# Relativity does not halve the spin's energy splitting

An electron's spin makes it a tiny magnet. As the electron moves around a nucleus, magnetism twists the spin and splits some energy levels in two. Many students learn that relativity then cuts this splitting in half. For an electron that gives the right number, but halving is not what relativity does.

To see the difference, change the magnet's strength, called $g$. Electrons have $g$ very close to 2; the other values below belong to imaginary particles, otherwise identical to electrons. Each is held by a fixed point charge of ten protons, and the shifts are calculated for motion much slower than light. The colours mark the two ways in which spin and orbital motion can combine, with total angular momentum $j$.

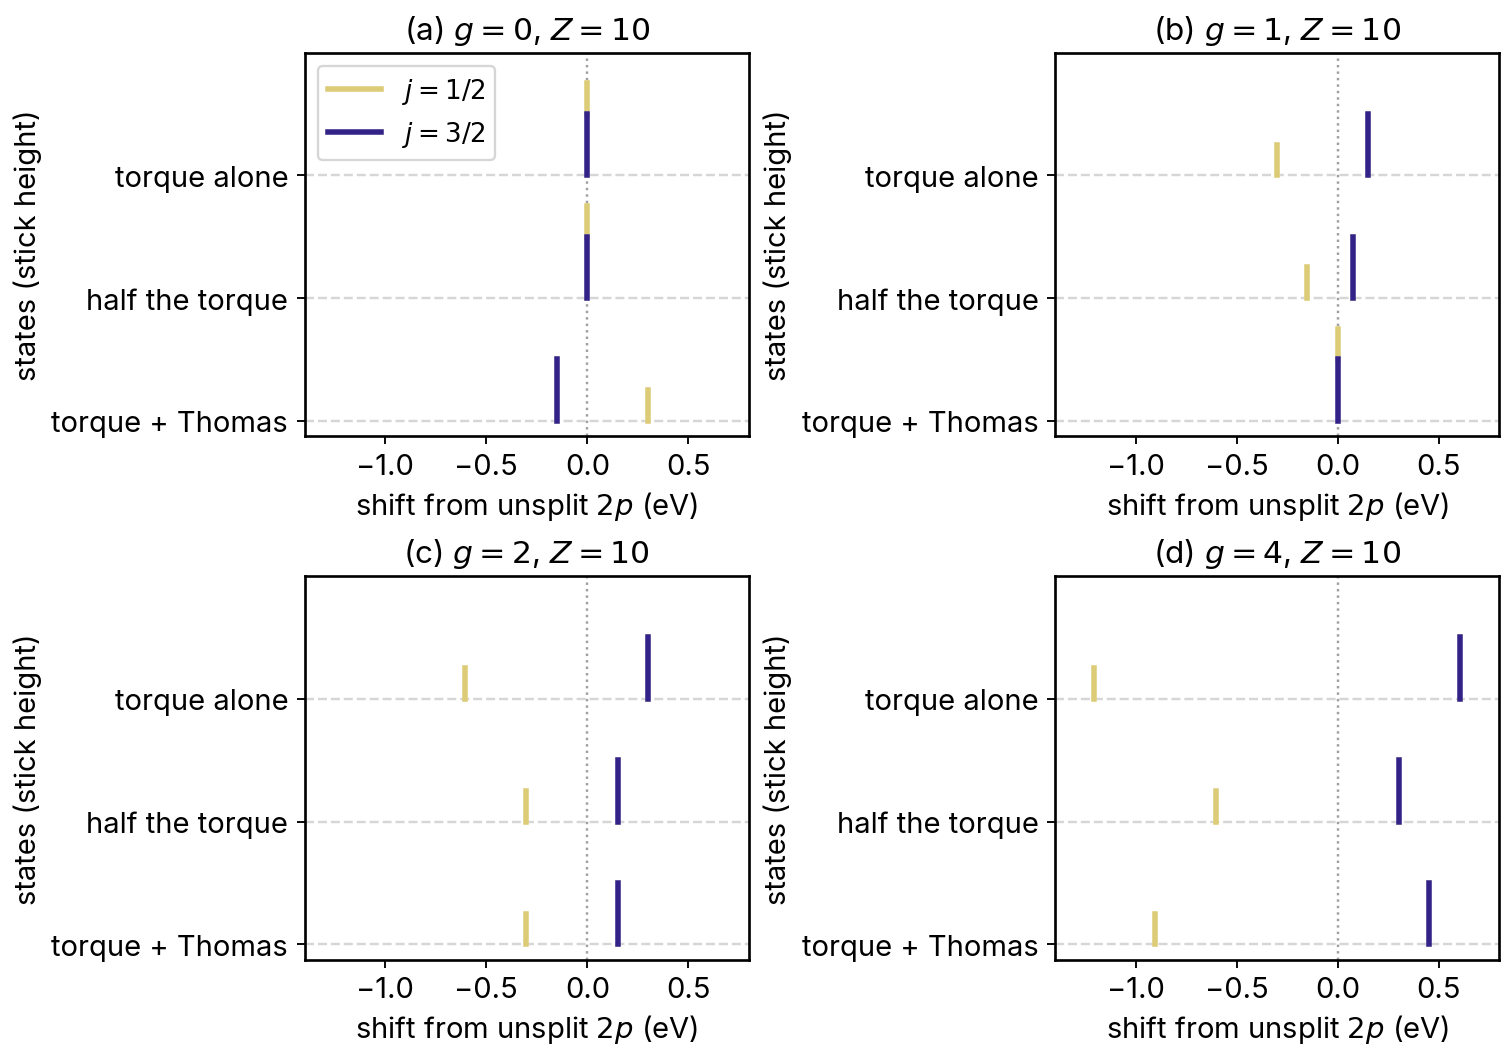

In panel (c), the real electron's case, the lower two rows match: halving works. Now look at (a). With $g=0$ there is no magnet and no twist, so half of nothing should be nothing. Yet the bottom row is split, and its colours stand in the opposite order to those in (c).

This splitting comes from motion alone. In relativity, changes of velocity in different directions add up to a small rotation. A spin carried around a curve therefore turns even if nothing twists it, and it turns backwards, against the magnetic effect. This is Thomas precession. It depends on the path, not on the magnet, so it is equally large in all four panels.

You can test that with a ruler. Measure the gap in the bottom row of (a). Then go to (d), where the twist alone gives a gap of about 1.8 eV, and subtract what you measured. You land on the bottom row of (d), about 1.35 eV wide. Halving would have given 0.9 eV.

So relativity replaces $g$ by $g-1$. Taking one from two happens to leave half. Taking one from one leaves nothing, and panel (b) shows what becomes of the splitting then.